# Where should the two integrations meet?

We want the 2s level of a one-electron ion with $Z=49$, treated as a point nucleus, from the radial Dirac equation. The program integrates outward from the nucleus and inward from far away, with step $h$ in $\ln r$, and joins the two at $r_m$. We have chosen the fifth-order formula and will accept an energy error of $10^{-6}$ hartree. Our job is to set $r_m$.

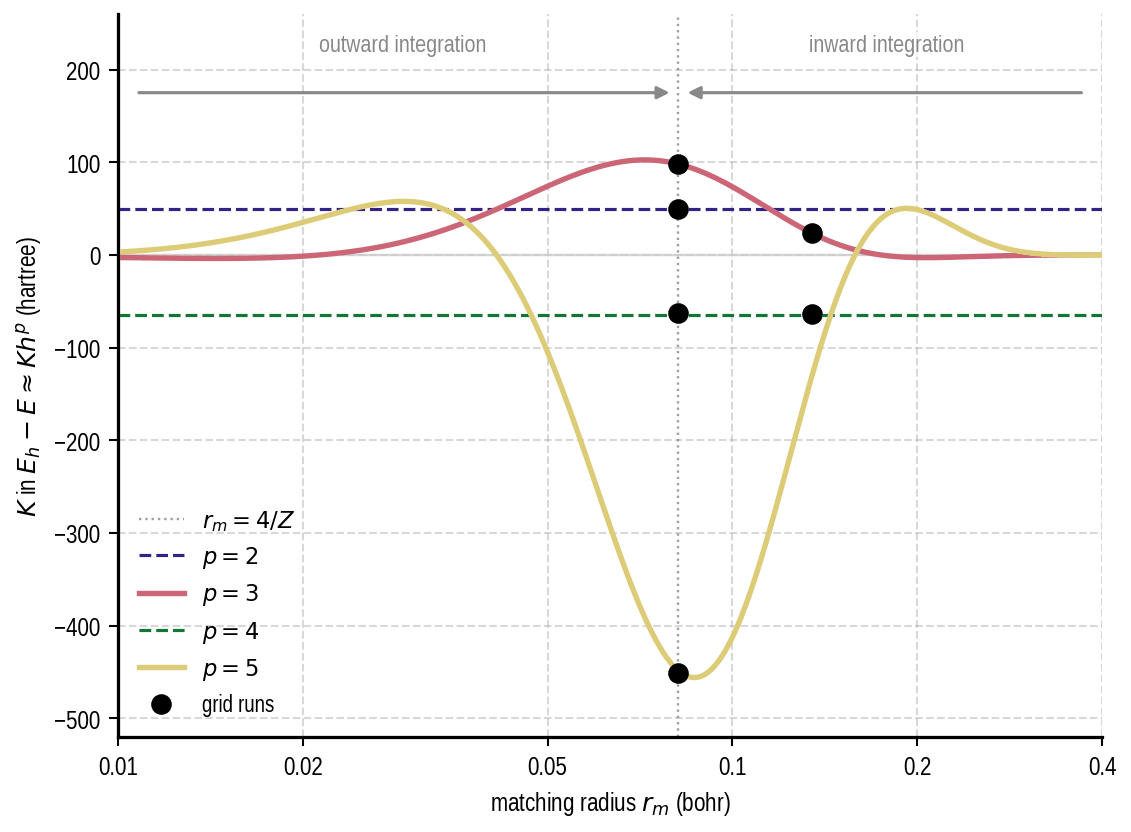

The height of each curve is $K$, and the energy error is roughly $Kh^p$ for order $p$. Look at the dashed lines first: for even orders, $r_m$ makes no difference to this leading error. For odd orders, the two sides would cancel if both integrations ran the same way. Reversing one flips its sign, so they add, and the total depends on where they meet. Hence the solid curves bend.

Now follow yellow, our formula. At the dotted line it is close to its deepest point, about $-450$. Walk right and up, and stop where it crosses zero, near 0.16 bohr. That is my choice for $r_m$.

The curve is steep there, but must we hit the crossing exactly? No: from 0.15 bohr outward, $|K|$ never exceeds about 50.

Yellow also crosses zero on the left, near 0.041. I prefer 0.16 because the potential energy $-49/r$ equals the level's $-313$ hartree close by. Further out, outward integration increasingly amplifies any trace of the growing, unwanted solution, so inward integration should cover that region.

What do we gain? Allow for $|K|=50$, to be cautious. That is a ninefold drop, but the step depends on its fifth root:

$$9^{1/5}\approx1.55.$$

So $h$ can rise from about 0.019 to 0.029, which saves roughly a third of the steps.

The black dots are actual grid runs, and yellow has none at the crossing. With $K$ near zero, the next power of $h$ may matter. Start at 0.029, keep $r_m$ fixed, halve the step, and see whether the energy moves by more than you can accept.